\section*{Gate admittance of a resistive channel: the assumption of infinite film capacitance}

\paragraph{The result and its assumption.}
A thin-film transistor has channel length $L$, width $W$, mobility $\mu$ and insulator capacitance $C_i$ per unit area. At zero drain bias, with source and drain joined for the signal, its intrinsic gate admittance is
\begin{equation}
Y_0(\omega)=j\omega WLC_i\,\frac{\tanh z}{z},\qquad
z=\frac{L}{2}\sqrt{\frac{j\omega}{\mu V_{ov}}},
\label{eq:ideal}
\end{equation}
where $V_{ov}=V_G-V_T$ is the overdrive. Signals vary as $e^{j\omega t}$, and square roots have a positive real part. Equation~\eqref{eq:ideal} assumes that the surface potential of the film moves one for one with the quasi-Fermi potential of the electrons. Adding charge then costs no voltage inside the semiconductor: the film has infinite capacitance.

\paragraph{The premises that stay.}
The channel is of $n$ type and occupies $-L/2<x<L/2$. The film is undoped, has thickness $d$ and permittivity $\varepsilon_s$, and holds neither traps nor holes. Its electrons obey Boltzmann statistics, with thermal voltage $\phi_t=k_BT/q$, where $q$ is the elementary charge. Their mobility is uniform and independent of bias and frequency. They are in equilibrium across the thickness, so their quasi-Fermi potential $V=-E_{Fn}/q$ does not depend on the depth $y$. Poisson's equation is solved in the $y$ direction with the lateral derivatives omitted (the gradual-channel approximation), and the normal field vanishes at the back of the film. The gate is an equipotential, the contacts hold $V=0$ at both ends, and overlap capacitances are excluded. The signal is kept to first order.

\paragraph{Transport does not need the assumption.}
Let $-Q$ be the electron charge per unit area, so that $Q>0$, and let $I$ be the current in the $+x$ direction. The current law and charge conservation read
\begin{equation}
I=-W\mu Q\,\frac{\partial V}{\partial x},\qquad
\frac{\partial Q}{\partial t}=\frac{1}{W}\frac{\partial I}{\partial x}.
\label{eq:transport}
\end{equation}
Since the driving force is the gradient of the quasi-Fermi potential, $I$ contains both drift and diffusion. At zero drain bias the static state has $V=0$ and a uniform charge $Q_0$. Denote the signal amplitudes of $V_G$, $V$ and $Q$ by $v_g$, $v$ and $\delta Q$. The product of $\delta Q$ and $dv/dx$ is of second order, which leaves
\begin{equation}
j\omega\,\delta Q=-\mu Q_0\,\frac{d^2v}{dx^2},\qquad v(\pm L/2)=0 .
\label{eq:linear}
\end{equation}
This is one equation for two unknowns. The assumption enters through the relation that closes it.

\paragraph{Where it enters.}
Let $\psi$ be the electrostatic potential in the film and $\psi_s$ its value at the insulator. With no field at the back, the gate carries the charge $+Q$ per unit area, and Gauss's law gives
\begin{equation}
Q=C_i\,(V_G-V_0-\psi_s),
\label{eq:gauss}
\end{equation}
where the constant $V_0$ contains the work-function difference. Within the film, $Q$ is a function of $\psi_s-V$. Its slope at the operating point defines the film capacitance per unit area, $C_s=dQ/d(\psi_s-V)$. The signal therefore obeys both $\delta Q=C_i(v_g-\delta\psi_s)$ and $\delta Q=C_s(\delta\psi_s-v)$. Eliminating $\delta\psi_s$ gives
\begin{equation}
\delta Q=C\,(v_g-v),\qquad C=\frac{C_i}{1+\eta},\qquad \eta=\frac{C_i}{C_s}.
\label{eq:closure}
\end{equation}
The assumption is $\eta=0$, or equivalently $\delta\psi_s=v$.

A comparison at finite $\eta$ needs a convention for the threshold. We set $V_T=V_0+\psi_{s0}$, with $\psi_{s0}$ the static surface potential at the operating point. Then $Q_0=C_iV_{ov}$ for any $\eta$, and the two descriptions are compared at equal channel charge, hence at equal channel resistance $R_{ch}=L/(W\mu Q_0)$.

\paragraph{The line solved without it.}
With $u=v_g-v$, Eqs.~\eqref{eq:linear} and \eqref{eq:closure} become a diffusion equation,
\begin{equation}
j\omega u=D\,\frac{d^2u}{dx^2},\qquad
D=\frac{\mu Q_0}{C}=\mu V_{ov}(1+\eta).
\label{eq:diffusion}
\end{equation}
The solution with $u=v_g$ at both contacts is $u=v_g\cosh(\kappa x)/\cosh(\kappa L/2)$, where $\kappa=\sqrt{j\omega/D}$. The gate current is $j\omega W$ times the integral of $\delta Q=Cu$ along the channel. Dividing it by $v_g$ gives
\begin{equation}
Y(\omega)=j\omega WLC\,\frac{\tanh\zeta}{\zeta},\qquad
\zeta=\frac{\kappa L}{2}=\frac{z}{\sqrt{1+\eta}} .
\label{eq:full}
\end{equation}
The half length appears because each contact charges half of the channel. At $\eta=0$ this is Eq.~\eqref{eq:ideal}, which thus uses the assumption twice: in the prefactor and in the diffusivity. Both places contain $\omega$ and $C$ as the product $\omega C$, so the two changes combine into a stretch of the frequency axis,
\begin{equation}
Y(\omega)=Y_0\!\left(\frac{\omega}{1+\eta}\right).
\label{eq:stretch}
\end{equation}

\paragraph{What the fall of the capacitance means.}
Define the gate capacitance as $C_g=\operatorname{Im}Y/\omega$, and put
\begin{equation}
\omega_0=\frac{4\mu V_{ov}}{L^2},\qquad \Omega=\frac{\omega}{\omega_0},\qquad p=\sqrt{2\Omega}.
\end{equation}
Then $z^2=j\Omega$ and $z=(1+j)p/2$. For $\eta=0$ the ratio $C_g/(WLC_i)$ is the real part of $\tanh z/z$,
\begin{equation}
F(\Omega)=\frac{\sinh p+\sin p}{p\,(\cosh p+\cos p)}
=\sum_{k=0}^{\infty}\frac{2\lambda_k}{\lambda_k^2+\Omega^2},
\label{eq:F}
\end{equation}
where $\lambda_k=(k+\tfrac12)^2\pi^2$. The sum follows from the partial fractions $\tanh z/z=\sum_k 2/(z^2+\lambda_k)$. Every term decreases with $\Omega$, so $F$ falls monotonically, starting as $1-\tfrac{2}{15}\Omega^2$. At $\omega=\omega_0$ it has the value $0.885$, and it reaches one half at $\Omega_h=3.12$. For finite $\eta$, Eq.~\eqref{eq:stretch} gives
\begin{equation}
\frac{C_g}{WLC_i}=\frac{1}{1+\eta}\,F\!\left(\frac{\Omega}{1+\eta}\right).
\label{eq:Cg}
\end{equation}
The low-frequency plateau is lower by the factor $1+\eta$. The frequency at which $C_g$ is half of its own plateau is higher by the same factor.

\paragraph{The film capacitance, derived.}
Put the insulator interface at $y=0$. The electron density is $n=n_*\exp[(\psi-V)/\phi_t]$ with a constant $n_*$, and Poisson's equation is $\varepsilon_s\,\partial^2\psi/\partial y^2=qn$. Substitution shows that the solution with zero field at $y=d$ is
\begin{equation}
n(y)=\frac{2\varepsilon_s\phi_t}{qd^2}\,
\frac{\beta^2}{\cos^2[\beta(1-y/d)]},\qquad 0<\beta<\frac{\pi}{2}.
\end{equation}
Integrating $qn$ over the thickness gives the charge, and the logarithm of $n(0)$ gives the surface potential:
\begin{equation}
Q=\frac{2\varepsilon_s\phi_t}{d}\,\beta\tan\beta,\qquad
\psi_s-V=2\phi_t\ln\frac{\beta}{\cos\beta}+\text{const}.
\label{eq:param}
\end{equation}
The condition $Q=C_iV_{ov}$ fixes $\beta$ at the operating point. The ratio $Q_0/C_s$ is the derivative of $\psi_s-V$ with respect to $\ln Q$. Differentiating both with respect to $\beta$ and dividing gives
\begin{equation}
\frac{Q_0}{C_s}=m\phi_t,\qquad
m=\frac{2\,(1+\beta\tan\beta)}{1+\beta\tan\beta+\beta\cot\beta}.
\label{eq:m}
\end{equation}
Because $0<\beta\cot\beta<1$, the factor $m$ lies between 1 and 2. It tends to 1 as $\beta\to0$, where the electrons fill the film uniformly, and to 2 as $\beta\to\pi/2$, where they gather at the interface. With $Q_0=C_iV_{ov}$,
\begin{equation}
\eta=\frac{m\phi_t}{V_{ov}},\qquad
\frac{\phi_t}{V_{ov}}<\eta<\frac{2\phi_t}{V_{ov}} .
\label{eq:eta}
\end{equation}
The assumption therefore amounts to $V_{ov}\gg\phi_t$. The thicknesses and permittivities act through $m$ and cannot move $\eta$ outside these bounds.

\paragraph{Which currents the assumption discards.}
Equations~\eqref{eq:transport} and \eqref{eq:closure} give the signal current as $WD\,d(\delta Q)/dx$, with
\begin{equation}
D=\mu V_{ov}+\mu\phi_t+(m-1)\mu\phi_t .
\label{eq:Dparts}
\end{equation}
To identify the terms, integrate the drift and diffusion current densities over the thickness, writing $\psi=\psi_s+(\psi-\psi_s)$:
\begin{equation}
\frac{I}{W}=-\mu Q\,\frac{\partial\psi_s}{\partial x}
+\mu\phi_t\,\frac{\partial Q}{\partial x}
-q\mu\int_0^d n\,\frac{\partial(\psi-\psi_s)}{\partial x}\,dy .
\end{equation}
By Eq.~\eqref{eq:gauss}, $\partial\psi_s/\partial x=-C_i^{-1}\,\partial Q/\partial x$. The first term, drift in the lateral field at the interface, thus supplies $\mu V_{ov}$. The second is diffusion with the Einstein coefficient $\mu\phi_t$. The third supplies the remainder $(m-1)\mu\phi_t$ and arises because electrons below the interface feel a different lateral field. Equation~\eqref{eq:ideal} keeps the first of the three.

\paragraph{The first correction.}
For $\eta\ll1$, Eq.~\eqref{eq:stretch} expands to $Y=Y_0-\eta\,\omega\,dY_0/d\omega+O(\eta^2)$. As a function of frequency, $Y_0$ is proportional to $z\tanh z$, and $\omega\,d/d\omega=(z/2)\,d/dz$. Hence
\begin{equation}
\frac{Y-Y_0}{Y_0}=-\frac{m\phi_t}{2V_{ov}}
\left(1+\frac{2z}{\sinh 2z}\right)+O(\eta^2).
\label{eq:first}
\end{equation}
For $|z|\ll1$ the correction is $-\eta$, because the whole channel is charged and $Y$ is proportional to $C$. For $|z|\gg1$ it is $-\eta/2$, because Eq.~\eqref{eq:full} then tends to $2W\sqrt{j\omega C\mu Q_0}$, which is proportional to $\sqrt{C}$.

The same expansion of Eq.~\eqref{eq:Cg} gives a relative change of the capacitance equal to $-\eta S$, where
\begin{equation}
S=1+\frac{d\ln F}{d\ln\Omega}
=\frac12+\frac{p\,(1+\cosh p\cos p)}{(\cosh p+\cos p)(\sinh p+\sin p)} .
\label{eq:S}
\end{equation}
In the first form, the 1 comes from the lower plateau and the negative logarithmic slope from the delayed fall. The two partly cancel: between its limits 1 and $\tfrac12$, $S$ passes through a minimum of $0.20$ at $\Omega=3.9$.

\paragraph{What is left unchanged.}
Since $\zeta^2=j\omega R_{ch}WLC/4$ and $\zeta\coth\zeta=1+\zeta^2/3+O(\zeta^4)$, the impedance at low frequency is
\begin{equation}
\frac{1}{Y}=\frac{1}{j\omega WLC}+\frac{R_{ch}}{12}+O(\omega).
\end{equation}
The series resistance $R_{ch}/12$ does not contain $\eta$. At known $Q_0$ it returns the mobility $\mu$. Reading the half-plateau frequency as $\Omega_h\omega_0$, with $V_{ov}=Q_0/C_i$, returns $\mu(1+\eta)$ instead.

\paragraph{Which threshold is meant.}
The static charge has the slope $dQ_0/dV_G=C$, by Eq.~\eqref{eq:closure} with $v=0$. The tangent to the channel conductance $1/R_{ch}$, taken as a function of $V_G$ at the operating point, therefore reaches zero at a voltage $V_T^*$ given by
\begin{equation}
V_G-V_T^*=\frac{Q_0}{C}=V_{ov}+m\phi_t .
\label{eq:tangent}
\end{equation}
It follows that $D=\mu(V_G-V_T^*)$. If this extrapolated threshold is used in Eq.~\eqref{eq:ideal}, the argument of the hyperbolic tangent already equals $\zeta$. The remaining correction is then the factor $1/(1+\eta)$ at every frequency.

\paragraph{The size for a polycrystalline silicon transistor.}
Take $L=20~\mu$m and $V_{ov}=Q_0/C_i=0.5$~V. The polycrystalline film is modelled as a uniform layer obeying the premises above, and the numbers that follow belong to this model. We assume a temperature of 300~K, a mobility of 50~cm$^2$/(V\,s), a film thickness of 50~nm, and an insulator of thickness 50~nm and relative permittivity 4. The film is assigned the static relative permittivity of crystalline silicon, 11.7 (compiled value, Ioffe Institute).

Then $\phi_t=25.9$~mV, $C_i=70.8$~nF/cm$^2$ and $\omega_0/2\pi=3.98$~MHz. Equation~\eqref{eq:param} requires $\beta\tan\beta=3.31$, whose root is $\beta=1.22$. Equations~\eqref{eq:m} and \eqref{eq:eta} give
\begin{equation}
m=1.81,\qquad \eta=0.0937,
\end{equation}
which corresponds to $C_s=756$~nF/cm$^2$. The plateau lies 8.56\% below $WLC_i$. The half-plateau frequency moves from 12.4~MHz to 13.6~MHz, and a mobility read from it with Eq.~\eqref{eq:ideal} is too high by 9.37\%. These percentages do not depend on the assumed mobility or on $L$, which set the frequency scale. For any thicknesses and permittivities, at this temperature and overdrive, Eq.~\eqref{eq:eta} confines $\eta$ between $0.0517$ and $0.103$.

The table gives $C_g/(WLC_i)$ with the assumption, from Eq.~\eqref{eq:F}, and without it, from Eq.~\eqref{eq:Cg}. The last two columns give the relative change and its first-order value.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\Omega$ & $\omega/2\pi$ (MHz) & $\eta=0$ & finite $\eta$ & change (\%) & $-\eta S$ (\%)\\
\hline
$0.1$ & $0.398$ & $0.999$ & $0.913$ & $-8.54$ & $-9.34$\\
$1$ & $3.98$ & $0.885$ & $0.825$ & $-6.86$ & $-7.28$\\
$4$ & $15.9$ & $0.410$ & $0.403$ & $-1.74$ & $-1.84$\\
$10$ & $39.8$ & $0.220$ & $0.211$ & $-4.08$ & $-4.47$\\
$100$ & $398$ & $0.0707$ & $0.0676$ & $-4.38$ & $-4.68$\\
\hline
\end{tabular}
\end{center}

The first-order value is within one percentage point of the full change in every row. At $\Omega=4$ the change is less than a quarter of that on the plateau, so agreement with Eq.~\eqref{eq:ideal} in this part of the fall is a weaker test of the assumption than agreement at low frequency.

The loss of capacitance shrinks from 8.56\% on the plateau to its smallest value near $\Omega=3.9$, where the delayed fall offsets most of it, and then grows again and settles at 4.38\%. The figure shows this as the relative change of $C_g$ from its $\eta=0$ value, plotted against $\Omega$ for $V_{ov}=0.5$~V and $\eta=0.0937$. The first-order value $-\eta S$ follows the full change from Eq.~\eqref{eq:Cg} throughout and slightly overstates its size in both limits.

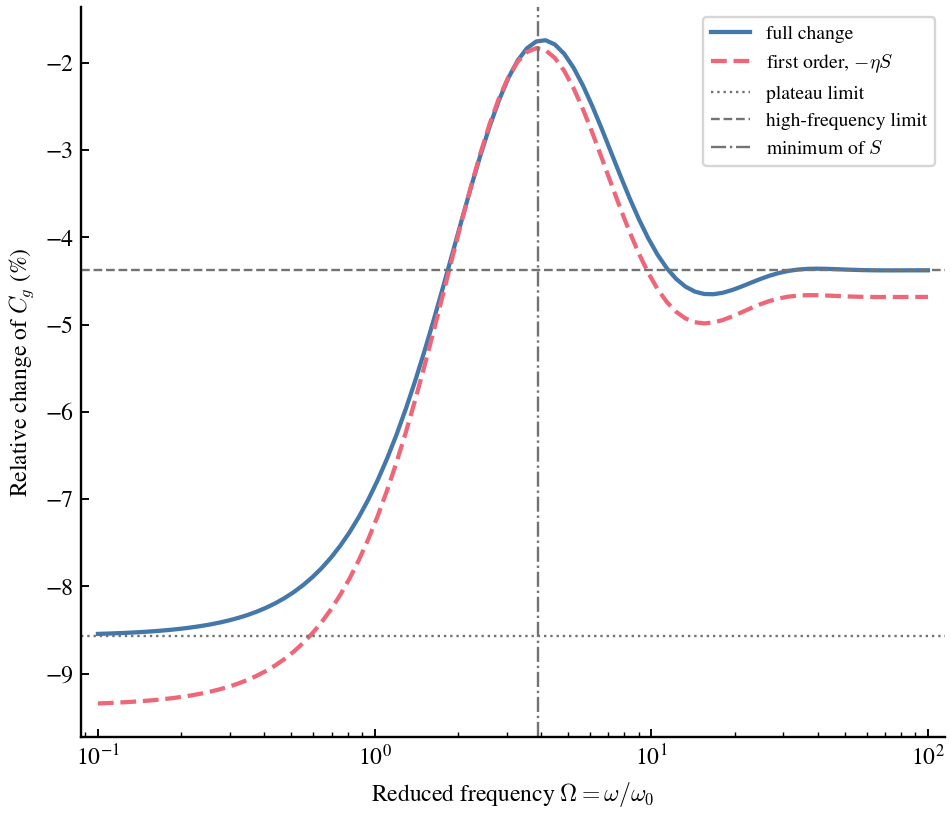

If the stated 0.5~V is read as $V_G-V_T^*$, Eqs.~\eqref{eq:param}, \eqref{eq:m} and \eqref{eq:tangent} give $Q_0/C_i=0.454$~V and $\eta=0.102$. The half-plateau frequency then stays at 12.4~MHz, and the magnitude of the admittance lies 9.25\% below that of Eq.~\eqref{eq:ideal} at every frequency.